\paragraph{1. What momentum balance fixes.}
Take classical ions with positions $\mathbf r_i$, momenta $\mathbf p_i$ and masses $m_i$ in canonical equilibrium at temperature $T$, without external fields. Let $\mathbf f_{ij}$ be the central force of $j$ on $i$, and $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$. In comments 1--3 all pair sums are taken to converge absolutely. The momentum density changes at the rate $-\partial_\beta P_{\alpha\beta}$ (summed over $\beta$), with
\begin{equation}\label{eq:P}
P_{\alpha\beta}(\mathbf r)=\Big\langle\sum_i\frac{p_{i\alpha}p_{i\beta}}{m_i}\,\delta(\mathbf r-\mathbf r_i)+\sum_{i<j}f_{ij,\alpha}\int_{C_{ij}}dl_\beta\,\delta(\mathbf r-\mathbf l)\Big\rangle .
\end{equation}
The path $C_{ij}$ from $j$ to $i$ is arbitrary, because the divergence of the line integral, $\delta(\mathbf r-\mathbf r_j)-\delta(\mathbf r-\mathbf r_i)$, is fixed by the end points.

\paragraph{2. What survives a change of path.}
The box has cross-section $A=L^2$, height $L_z$ and volume $V=AL_z$. It holds a liquid slab, symmetric on average about its centre of mass, which is kept at $z=0$. No ion evaporates: all lie in $|z|<H/2$, with $H<L_z$. Average over $x$ and $y$, and put $P_N=P_{zz}$ and $P_T=(P_{xx}+P_{yy})/2$.

For any path a pair adds $f_{ij,z}[\theta(z_i-z)-\theta(z_j-z)]/A$ to $P_N$, where $\theta$ is the unit step, and stationarity gives $dP_N/dz=0$. Integrated over the box, the pair term of \eqref{eq:P} becomes the virial $f_{ij,\alpha}r_{ij,\beta}$, again for any path. The box averages of $P_N$ and $P_T$ are therefore $-A^{-1}\partial F/\partial L_z$ and $-L_z^{-1}\partial F/\partial A$, with $F$ the Helmholtz free energy. The tension per interface,
\begin{equation}\label{eq:gbox}
\gamma_{\rm box}=\frac12\int_{-L_z/2}^{L_z/2}(P_N-P_T)\,dz=\frac12\Big(\frac{\partial F}{\partial A}\Big)_V ,
\end{equation}
is thus independent of the contour.

\paragraph{3. What does not survive.}
A pair carries the tangential virial $w_{ij}=(f_{ij,x}x_{ij}+f_{ij,y}y_{ij})/2$. The straight Irving--Kirkwood (IK) path spreads it uniformly between $z_j$ and $z_i$. The Harasima (Ha) contour, the mean of the two paths made of one lateral and one normal leg, puts half at each end. With $u$ the height above the midpoint of the pair, the Harasima weight minus the IK weight is $K''(u)$, where
\begin{equation}
K(u)=\frac{z_{ij}^2/4-u^2}{2|z_{ij}|}\quad\text{for } |u|<\frac{|z_{ij}|}{2},\qquad \int K\,du=\frac{z_{ij}^2}{12},
\end{equation}
and $K=0$ elsewhere. Hence $P_T^{\rm Ha}-P_T^{\rm IK}=B''(z)$ with $B=A^{-1}\langle\sum_{i<j}w_{ij}K\rangle$. Integrating upwards from uniform liquid to vacuum gives
\begin{equation}
\int B''\,dz=0,\qquad \int zB''\,dz=B_{\rm liq},
\end{equation}
where $B_{\rm liq}$ is the sum of $w_{ij}z_{ij}^2/12$ per unit volume of liquid. The tension is unchanged, while the first moment of $P_T$ shifts.

\paragraph{4. The assumption: no force crosses the gap.}
Identifying $\gamma_{\rm box}$ with the surface tension $\gamma$ presumes an isolated slab. This enters twice. It makes $P_N$ vanish in the gap, and so at every height. It also makes $F$ independent of $L_z$, so that $F=F_{\rm bulk}+2\gamma A$ can be inserted in \eqref{eq:gbox}. A three-dimensional Ewald sum repeats the slab along $z$, and the copies interact. We now drop the assumption, keeping the lateral periodicity in both the isolated and the repeated system.

\paragraph{5. The interaction between copies.}
Let the ions be unpolarisable, with charges $q_i$ of zero sum, and let their non-Coulomb forces have a range below $L_z-H$. In SI units and with conducting boundary conditions, the converged Ewald potential of a unit charge is $(\varepsilon_0V)^{-1}\sum_{\mathbf G\ne0}e^{i\mathbf G\cdot\mathbf r}/G^2$, summed over the reciprocal lattice of the box. For $|z|\le L_z$, the terms with zero lateral wave vector add up to
\begin{equation}\label{eq:phi}
\phi_0(z)=\frac{1}{2\varepsilon_0A}\Big(\frac{L_z}{6}-|z|+\frac{z^2}{L_z}\Big).
\end{equation}
The term $-|z|$ is the potential of a charged sheet and belongs to the isolated slab. The constant drops out by neutrality. The quadratic term is due to the copies, and with the dipole moment $M=\sum_iq_iz_i$ it contributes
\begin{equation}\label{eq:dU}
\Delta U=\frac{1}{2\varepsilon_0V}\sum_{i<j}q_iq_jz_{ij}^2=-\frac{M^2}{2\varepsilon_0V}.
\end{equation}

For a lateral wave number $k\ge2\pi/L$, the copies add the amplitude $\cosh(kz)/[\varepsilon_0Ak(e^{kL_z}-1)]$. Since $|z_{ij}|<H$, this falls off at least as fast as $e^{-k(L_z-H)}$ when the gap widens. We work to zeroth order in $\eta=\exp[-2\pi(L_z-H)/L]$.

\paragraph{6. The mean dipole vanishes, but its variance does not.}
Model the melt as a conductor. A weak uniform field $E_0$ along $z$ then induces charges $\pm\varepsilon_0E_0$ per area on the isolated slab. If their centroids are a distance $\ell$ apart, $\langle M\rangle=\varepsilon_0A\ell E_0$. Comparison with the linear-response formula $\langle M\rangle=\langle M^2\rangle_0E_0/k_BT$, where the subscript marks the isolated slab in zero field, gives
\begin{equation}
\langle M^2\rangle_0=\varepsilon_0A\ell\,k_BT,\qquad \ell=D-2\lambda .
\end{equation}
Here $D$ is the distance between the equimolar surfaces, so $AD$ is fixed by the number of ions and the bulk density. The depth $\lambda$ of each centroid below its surface is a model parameter, taken to be independent of $A$ and $D$.

Taking $M$ to be Gaussian, we obtain the free energy added by the copies and the variance in their presence:
\begin{equation}\label{eq:dF}
\Delta F=-k_BT\ln\big\langle e^{-\Delta U/k_BT}\big\rangle_0=\frac{k_BT}{2}\ln\Big(1-\frac{\ell}{L_z}\Big),\qquad
\langle M^2\rangle=\varepsilon_0Vk_BT\,\frac{\ell}{d},
\end{equation}
with $d=L_z-\ell$.

\paragraph{7. The correction.}
Momentum balance still makes $P_N$ constant, but the constant is now
\begin{equation}\label{eq:PN}
P_N=-\frac1A\Big(\frac{\partial\Delta F}{\partial L_z}\Big)_A=-\frac12\,\frac{k_BT\,\ell}{Vd}.
\end{equation}
As a check, \eqref{eq:phi} gives the field $E=M/\varepsilon_0V$ in the gap, and its normal Maxwell pressure $-\varepsilon_0\langle E^2\rangle/2$ equals \eqref{eq:PN}.

For the tension, write $\ell/L_z=(AD-2\lambda A)/V$ and differentiate \eqref{eq:dF} at fixed $V$ and $AD$:
\begin{equation}\label{eq:dg}
\Delta\gamma=\gamma_{\rm box}-\gamma=\frac12\,\frac{k_BT\,\lambda}{Ad}.
\end{equation}
Its leading term for $L_z\gg\ell$ is $\tfrac12k_BT\lambda/V$. That term also follows from $\Delta F\simeq\langle\Delta U\rangle_0$, without the Gaussian premise.

\paragraph{8. Where the Harasima contour puts it.}
All periodic images of an ion have the same height modulo $L_z$. The whole lattice sum of a pair can therefore be assigned to $z_i$ and $z_j$, with $w_{ij}=-A\,\partial u_{ij}/\partial A$ for the periodic pair energy $u_{ij}$, taken at fixed $L_z$ and scaled coordinates. From \eqref{eq:dU}, ion $i$ receives $q_i\sum_jq_jz_{ij}^2/4\varepsilon_0V$, and these shares total $\Delta U$. The normal virial is $-L_z\,\partial\Delta U/\partial L_z=-\Delta U$, because $M$ scales as $L_z$. The explicit contribution of $\Delta U$ to \eqref{eq:gbox} is then
\begin{equation}
\gamma_{\rm dir}=-\frac{\langle\Delta U\rangle}{A}=\frac12\,\frac{k_BT\,\ell}{Ad}.
\end{equation}
This is $\ell/\lambda$ times the net correction \eqref{eq:dg}. The difference comes from the other virial terms, whose averages change because $\Delta U$ changes the ensemble. Sampling with the three-dimensional sum and evaluating the virial of the isolated slab thus misses $\gamma$ by
\begin{equation}
\delta_{\rm mix}=\Delta\gamma-\gamma_{\rm dir}=-\frac12\,\frac{k_BT\,(\ell-\lambda)}{Ad}.
\end{equation}

The gap contains no ions, so $P_T^{\rm Ha}=0$ there, while $P_N$ keeps the value \eqref{eq:PN}. The running integral of $P_N-P_T^{\rm Ha}$ has a slope in the gap instead of a plateau. Stopping the integral in \eqref{eq:gbox} at $|z|=H/2$ raises the result by
\begin{equation}
\delta_{\rm cut}=-\tfrac12P_N\,(L_z-H).
\end{equation}

\paragraph{9. Size for a model of molten NaCl.}
Take $T=1100$~K, $L=4$~nm, $L_z=15$~nm and $D=6$~nm. Assume $H=7$~nm, $\lambda=0.1$~nm and, for comparison, $\gamma=100$~mN/m; the results belong to this model. Then $\ell=5.8$~nm, $d=9.2$~nm and $\eta=\exp(-12.6)$, and
\begin{equation}
P_N=-19.9\ \text{kPa},\qquad \Delta\gamma=0.00516\ \text{mN/m}.
\end{equation}
The net correction is $0.0052$\,\% of $\gamma$. It is the remainder of a near cancellation between $\gamma_{\rm dir}=0.299$~mN/m and $\delta_{\rm mix}=-0.294$~mN/m. Cutting the Harasima integral at the edge of the ions adds $\delta_{\rm cut}=0.0798$~mN/m, which is $15$ times the net correction. Both $|\delta_{\rm mix}|$ and $\delta_{\rm cut}$ exceed $\Delta\gamma$, and both stay below one per cent of $\gamma$.

A taller box reduces $|\delta_{\rm mix}|$, $\delta_{\rm cut}$ and $\Delta\gamma$ only slowly, eventually as $1/L_z$, and leaves both errors well above the net correction. The figure shows the three against $L_z$, to zeroth order in $\eta$, at fixed $T=1100$~K, $L=4$~nm, $D=6$~nm, $H=7$~nm and $\lambda=0.1$~nm. The ratio $|\delta_{\rm mix}|/\Delta\gamma=(\ell-\lambda)/\lambda=57$ is the same at every height, while $\delta_{\rm cut}/\Delta\gamma$ grows towards $\ell/2\lambda=29$.

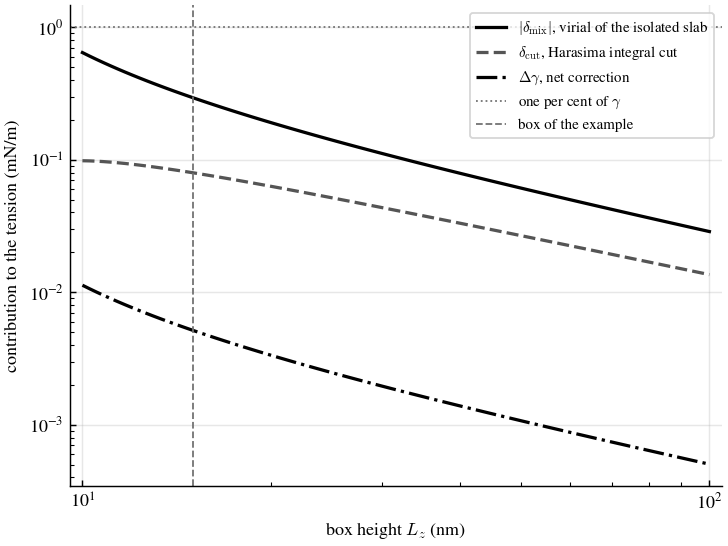

Adding $M^2/2\varepsilon_0V$ to the energy, with its forces and its virial, cancels \eqref{eq:dU}. To zeroth order in $\eta$ this restores $P_N=0$ and $\gamma_{\rm box}=\gamma$.